Read stability of a load-free subthreshold SRAM cell: limits and scaling

PROBLEM

A memory cell consists of four n-channel transistors in two halves. In each half a driver connects the storage node to ground, and an access transistor connects the same node to a bitline. The gate of each driver is tied to the node of the other half. In a static read the wordline and both bitlines stay at the supply voltage V_DD > 0 for an unlimited time. Decide whether the cell can then hold two stable states, and find how the answer scales with supply, temperature, cell ratio and slope factor.

The results hold under four premises.

(P1) There is no pull-up device, and gate and junction currents are zero. A node exchanges charge through its two channels alone.

(P2) All bodies are grounded, and all voltages are measured from them. At every bias considered, the limit of large supply included, the current from drain to source follows the weak-inversion law

i = I₀ exp(V_G/(n v_T)) [exp(−V_S/v_T) − exp(−V_D/v_T)].   (1)

Here V_G, V_S and V_D are the gate, source and drain voltages, and v_T = k_B T/q is the thermal voltage. The slope factor n ≥ 1 is a constant common to all four transistors.

(P3) The prefactor I₀ contains the geometry and the threshold voltage and is independent of the terminal voltages. It equals I_d for a driver and I_a for an access transistor. The cell ratio is r = I_d/I_a.

(P4) Each node has a constant capacitance C to ground and no other capacitance.

The setting is V_DD = 0.10 V, T = 358 K and n = 1.2. Where a particular cell is needed, use a model cell with the assumed values r = 2, I_a = 100 pA and C = 0.5 fF.

PART 1. Reduce the problem to dimensionless groups.

Solution. One half of the cell is an inverter. Its input V_in is the gate voltage of the driver, and its output V_out is the node voltage. The static problem contains four voltages (V_in, V_out, V_DD, v_T), two currents (I_d, I_a) and the pure number n. Seven quantities with two independent dimensions give five groups by Buckingham's theorem:

x = V_in/v_T,   y = V_out/v_T,   u = V_DD/v_T,   r,   n.

The transfer curve therefore has the form y = f(x; u, r, n). Define the gain as G = −dy/dx, so that an inverting stage has G > 0. The maximum of G over x and r can depend on u and n alone.

Two scaling laws follow. Multiplying both prefactors by the same number changes no static voltage. Multiplying V_DD and T by the same number, at fixed r and n, scales every static voltage by that number and leaves the gain unchanged. The capacitance and the time t add two quantities and one dimension, hence one more group, t I_a/(C v_T).

Write ε = e^(−u), so that 0 < ε < 1. In the setting v_T = 30.9 mV, u = 3.24 and ε = 0.0391.

PART 2. Find the transfer curve and the largest gain.

Solution. The driver has its gate at x, its source at 0 and its drain at y. The access transistor has its gate and drain at u and its source at y. By (P1) their currents are equal, and (1) gives

r e^(x/n) (1 − e^(−y)) = e^(u/n) (e^(−y) − ε).   (2)

Introduce κ = r e^((x − u)/n). Then (2) reads κ(1 − e^(−y)) = e^(−y) − ε, which is linear in e^(−y). Its solution is

y = f(x) = ln[(1 + κ)/(κ + ε)].   (3)

The fraction lies between 1 and 1/ε, so 0 < y < u for every input. Since dκ/dx = κ/n,

G = κ(1 − ε)/[n(1 + κ)(κ + ε)] > 0.   (4)

To eliminate κ, note from (3) that 1 − e^(−y) = (1 − ε)/(1 + κ) and 1 − e^(y − u) = κ(1 − ε)/(κ + ε). The product of these two factors gives

G = (1 − e^(−y))(1 − e^(y − u))/[n(1 − ε)]
  = [cosh(u/2) − cosh(y − u/2)]/[n sinh(u/2)].   (5)

The second form results from multiplying out and extending the fraction by e^(u/2). The cell ratio has dropped out: it decides which input produces a given output, but not the slope at that output.

The term cosh(y − u/2) has its least value, 1, at y = u/2, where κ = e^(−u/2). With (cosh z − 1)/sinh z = tanh(z/2), the result is

G ≤ G_max = (1/n) tanh(u/4) = (1/n) tanh(V_DD/(4v_T)) < 1.   (6)

The factor 1/n can be traced through the small-signal conductances. At a common current i, the driver has the transconductance i/(n v_T) and the output conductance i/[v_T(e^y − 1)]. The access transistor loads the node with its source conductance i/[v_T(1 − e^(y − u))]. The gain is the first quantity divided by the sum of the other two. The source conductance by itself exceeds i/v_T, since 0 < 1 − e^(y − u) < 1, while the transconductance is i/(n v_T). Hence G < 1/n.

In the setting G_max = 0.558. For the model cell, (3) gives an output of 57.9 mV at zero input and 11.9 mV at the input V_DD. The swing of 46.0 mV is below the limit G_max V_DD = 55.8 mV set by (6).

PART 3. Count the static states.

Solution. Allow the two halves different cell ratios, with transfer curves f₁ and f₂. A static state is a pair of node voltages with y₁ = f₁(y₂) and y₂ = f₂(y₁). Thus y₁ is a fixed point of the loop map F(y) = f₁(f₂(y)), which sends the interval 0 ≤ y ≤ u into itself. By the chain rule and (6),

0 < dF/dy ≤ G_max² < 1.   (7)

By the mean value theorem F is a contraction, and Banach's fixed-point theorem gives one fixed point and no second. The cell has a single static state, whatever the two ratios. The two curves of the butterfly plot cross once and enclose no lobe in which a noise-margin square could be inscribed. In the setting the loop gain is at most 0.312.

A different wordline voltage, or a different slope factor of the access transistor, multiplies the right side of (2) by a constant. This amounts to a change of r, so (6) and (7) remain valid with the n of the drivers.

From here on take equal halves. Exchanging the two nodes then turns a static state into a static state. Since there is just one, it is symmetric: y₁ = y₂ = w. Denote its voltage by V_s = w v_T and the gain of one half there by G_s.

PART 4. Find the regimes of supply and temperature.

Solution. Both enter the bound through u.

Small supply, u ≪ 1. The series tanh z = z − z³/3 + … gives

G_max = (u/(4n)) [1 − u²/48 + O(u⁴)].   (8)

To first order in u at fixed κ, (3) becomes y = u/(1 + κ). The two channels form a resistive divider with the conductance ratio κ. Its gain uκ/[n(1 + κ)²] peaks at κ = 1, which gives the leading term of (8). In this regime the bound is proportional to V_DD/T.

Large supply, u ≫ 1. The identity tanh(u/4) = 1 − 2/(e^(u/2) + 1) gives

G_max = (1/n) [1 − 2e^(−u/2) + O(e^(−u))].   (9)

At the peak each transistor has V_DD/2 between drain and source. Each of the two factors in the numerator of the first form of (5) is then 1 − e^(−u/2), which accounts for the coefficient 2. For ε ≪ κ ≪ 1, expanding both logarithms in (3) gives y ≈ (u − x)/n − ln r + κ − ε/κ. The curve is a straight line of slope −1/n with two small end corrections. More supply lengthens this line without making it steeper.

Crossover. The leading terms u/(4n) and 1/n meet at u = 4, where the bound is the fraction tanh 1 = 0.762 of its ceiling 1/n. At 358 K the crossover supply is 4v_T = 123 mV. At 0.10 V the crossover temperature is qV_DD/(4k_B) = 290 K. The setting lies on the small-supply, or hot, side.

The plot below shows the bound (6) against the supply at T = 358 K and n = 1.2, together with its two leading terms, which meet at 4v_T. The bound first rises in proportion to V_DD and then levels off below the ceiling 1/n = 0.833. Even the curve for n = 1, the least slope factor allowed, approaches unit gain without reaching it, so no supply gives the cell two stable states.

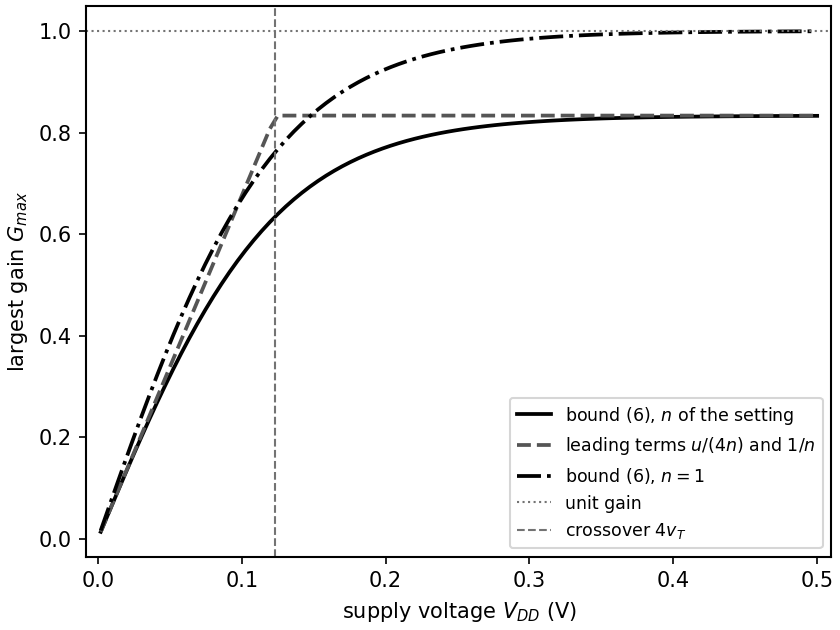

The local exponent joins the two regimes. Differentiating (6) at fixed n gives

∂ ln G_max/∂ ln V_DD = −∂ ln G_max/∂ ln T = (u/2)/sinh(u/2).

It falls from 1 at small u to 0 at large u, and it equals 0.667 in the setting.

At the given T and n, the bound and its two-term forms take these values:

V_DD = 0.03 V (u = 0.972): (6) gives 0.1987 and (8) gives 0.1986.
V_DD = 0.10 V (u = 3.24): (6) gives 0.5582, (8) gives 0.5275 and (9) gives 0.5037.
V_DD = 0.30 V (u = 9.72): (6) gives 0.8205 and (9) gives 0.8204.

In the setting both truncated forms fall below G_max, so neither can replace (6) as an upper bound.

PART 5. Find the regimes of the cell ratio.

Solution. The ratio and the input enter (3) through the combination ln κ = ln r + (x − u)/n. Changing r therefore shifts the transfer curve along the input axis without changing its shape. Each doubling of r moves it toward lower input by n v_T ln 2, which is 25.7 mV in the setting.

Position of the peak. The condition κ = e^(−u/2) places the largest gain at

x_p = u − n(u/2 + ln r).

This input lies between 0 and u when e^(−u/2) ≤ r ≤ e^(u/n − u/2), in the setting for r from 0.198 to 2.95. Outside this window no input between ground and supply reaches the bound. The model cell has its peak at V_in = 14.3 mV.

Position of the static state. Put x = y = w in (2) and solve for r:

r = r₀ e^((u/2 − w)/n) sinh((u − w)/2)/sinh(w/2),   (10)

where r₀ = exp[−(1 − 1/n)u/2]. The right side falls monotonically from infinity to zero as w rises from 0 to u. The gain G_s is (5) at y = w.

At r = r₀ the state is w = u/2, and G_s = G_max. The loop bound (7) is therefore attained and cannot be lowered. Since r₀ ≤ 1, making the driver stronger than the access transistor reduces the loop gain at the static state. In the setting r₀ = 0.763.

Replacing w by u − w inverts r/r₀ in (10) and leaves (5) unchanged. The ratios r and r₀²/r thus have the same G_s, and their static voltages add up to V_DD.

Ratios near r₀. At w = u/2, (10) gives d ln r/dw = −[1/n + coth(u/4)]. Near this point (5) is G_max − (w − u/2)²/[2n sinh(u/2)]. Combining the two gives

G_s ≈ G_max − [ln(r/r₀)]²/[2n sinh(u/2) (1/n + coth(u/4))²].   (11)

By the symmetry just found, the next term is of fourth order in ln(r/r₀). For the model cell (11) gives 0.5288, against 0.5290 from (10) and (5).

Large ratio. The state approaches ground. Define a = (1 − ε)e^(u/n)/r and c = coth(u/2). Equation (2) at x = y = w becomes

a = (1 − ε) e^(w/n) (e^w − 1)/(1 − e^(w − u)) = w[1 + (1/n + c/2)w + O(w²)],

where 1/2 + ε/(1 − ε) = c/2 has been used. Inverting the series gives w = a[1 − (1/n + c/2)a + O(a²)]. For small w, (5) gives nG_s = w − cw²/2 + O(w³). Hence

G_s = (a/n) [1 − (c + 1/n)a + O(a²)].   (12)

The gain falls as 1/r, and the loop gain as 1/r².

Small ratio. The state approaches the supply. The substitution r → r₀²/r turns a into b = (e^u − 1)r and w into u − w. Therefore u − w = b[1 − (1/n + c/2)b + O(b²)] and

G_s = (b/n) [1 − (c + 1/n)b + O(b²)].   (13)

The gain is proportional to r, and the loop gain to r².

Crossovers. The leading terms of (13) and (12) reach G_max at b = tanh(u/4) and at a = tanh(u/4), that is at

r_lo = 1/(1 + e^(u/2))²   and   r_hi = e^(u/n) (1 + e^(−u/2))².

Their geometric mean is r₀. At small u they tend to 1/4 and 4. At large u they behave as e^(−u) and e^(u/n), so the range between them widens exponentially with the supply. In the setting r_lo = 0.0273 and r_hi = 21.4.

Plateau at large supply. When both w and u − w are large, the logarithm of (10) is ln r ≈ (u − w)/n − w + e^(−w) − e^(w − u). Dropping the exponentials gives w₀ = (u − n ln r)/(n + 1). One iteration, and insertion into (5), then give

w ≈ w₀ + [n/(n + 1)] (e^(−w₀) − e^(w₀ − u)),
G_s ≈ (1/n) (1 − e^(−w₀) − e^(w₀ − u)).

On this plateau the ratio moves the state logarithmically, while the gain stays just below 1/n.

Solving (10) for trial ratios in the setting gives:

r = 0.001: V_s = 99.3 mV, G_s = 0.0196
r = 0.1: V_s = 75.6 mV, G_s = 0.433
r = r₀ = 0.763: V_s = 50 mV, G_s = 0.558
r = 2: V_s = 37.4 mV, G_s = 0.529
r = 10: V_s = 18.7 mV, G_s = 0.366
r = 1000: V_s = 0.433 mV, G_s = 0.0116

For the first row (13) gives 0.0195, and for the last row (12) gives 0.0116.

PART 6. Find the regimes of the slope factor.

Solution. Near the lower limit, write n = 1 + δ. Then

G_max = [1 − δ + O(δ²)] tanh(u/4).

Even at n = 1 the bound is below 1 for every finite supply. Unit gain would require n ≤ tanh(u/4), which contradicts (P2). It is approached, without being reached, in the joint limit n → 1 and u → ∞.

For large n the bound falls as 1/n. The full input range changes ln κ by u/n, so the transfer curve changes character near n = u. For n ≫ u, put κ ≈ r[1 + (x − u)/n] in (3):

y ≈ ln[(1 + r)/(r + ε)] + [(u − x)/n] r(1 − ε)/[(1 + r)(r + ε)].

The output is then a level fixed by r and u, with a weak linear dependence on the input. The setting has u/n = 2.70 and lies on the side n < u.

To compare the effects of slope factor and supply, split the distance from unit gain into two terms:

1 − G_max = (n − 1)/n + 2/[n(e^(u/2) + 1)].   (14)

The first term survives at infinite supply, and the second survives at n = 1. They are equal at

n_× = 1 + 2/(e^(u/2) + 1),

or, for a given slope factor with 1 < n < 2, at

u_× = 2 ln[(3 − n)/(n − 1)].

The supply term is the larger below u_×, and the slope term above it. For n ≥ 2 the slope term is the larger at every supply, because 2/(e^(u/2) + 1) < 1.

In the setting the slope term is 0.167 and the supply term is 0.275, so the supply term is the larger. The crossovers are n_× = 1.33 at the given supply and u_× v_T = 136 mV at the given slope factor. Lowering n to 1 would raise the bound to 0.670. Raising the supply without limit would raise it to 0.833.

PART 7. Show that stored data decay, and find the time scale.

Solution. By (P4), C v_T dy₁/dt is the access current minus the driver current. Define τ₀ = C v_T e^(−u/n)/I_a, and let κ₂ be κ evaluated at x = y₂. Then

τ₀ dy₁/dt = e^(−y₁) − ε − κ₂(1 − e^(−y₁)) = (1 + κ₂)[e^(−y₁) − e^(−f(y₂))].   (15)

The equation for y₂ follows by exchanging the indices. Each node thus moves toward the value that the transfer curve assigns to it.

Let M be the larger of |y₁ − w| and |y₂ − w|. Since f(w) = w, (6) puts both target values within G_max M of w. A node at the distance M therefore moves toward w, and M decreases as long as it is not zero. So M is a Lyapunov function, and every initial state relaxes to the symmetric one.

For small deviations, linearise (15) about the static state, where κ = κ_s = r e^((w − u)/n). The derivative of the right side with respect to y₁ is −(1 + κ_s)e^(−w) = −(κ_s + ε). The derivative with respect to y₂ is −(κ_s/n)(1 − e^(−w)), which by (4) equals −(κ_s + ε)G_s. Define the node time τ_n = τ₀/(κ_s + ε). The sum and the difference of the two deviations then decay exponentially with the time constants

τ_sum = τ_n/(1 + G_s),   τ_diff = τ_n/(1 − G_s).   (16)

The stored bit is the sign of y₁ − y₂. With both nodes near the static state, a read of duration t multiplies this difference by exp(−t/τ_diff). Cross-coupling lengthens this decay time over τ_n by at most the factor

A = 1/(1 − G_max) = n/[n − tanh(u/4)].

At small supply A = 1 + u/(4n) + O(u²). At n = 1 it is A = (e^(u/2) + 1)/2, which grows exponentially with the supply. For n > 1, A rises with the supply toward the limit n/(n − 1). For u ≫ 1 and 2e^(−u/2) ≪ n − 1,

A ≈ [n/(n − 1)] [1 − 2e^(−u/2)/(n − 1)].

In the setting A = 2.26, and its limit at large supply is 6. The model cell has τ₀ = 10.4 ns, τ_n = 25.4 ns, τ_sum = 16.6 ns and τ_diff = 53.9 ns. At fixed u, r and n all these times scale as C v_T/I_a. A larger capacitance or smaller currents thus delay the loss of the bit, while the final state stays the same: both nodes of the model cell settle at 37.4 mV, whichever bit was stored.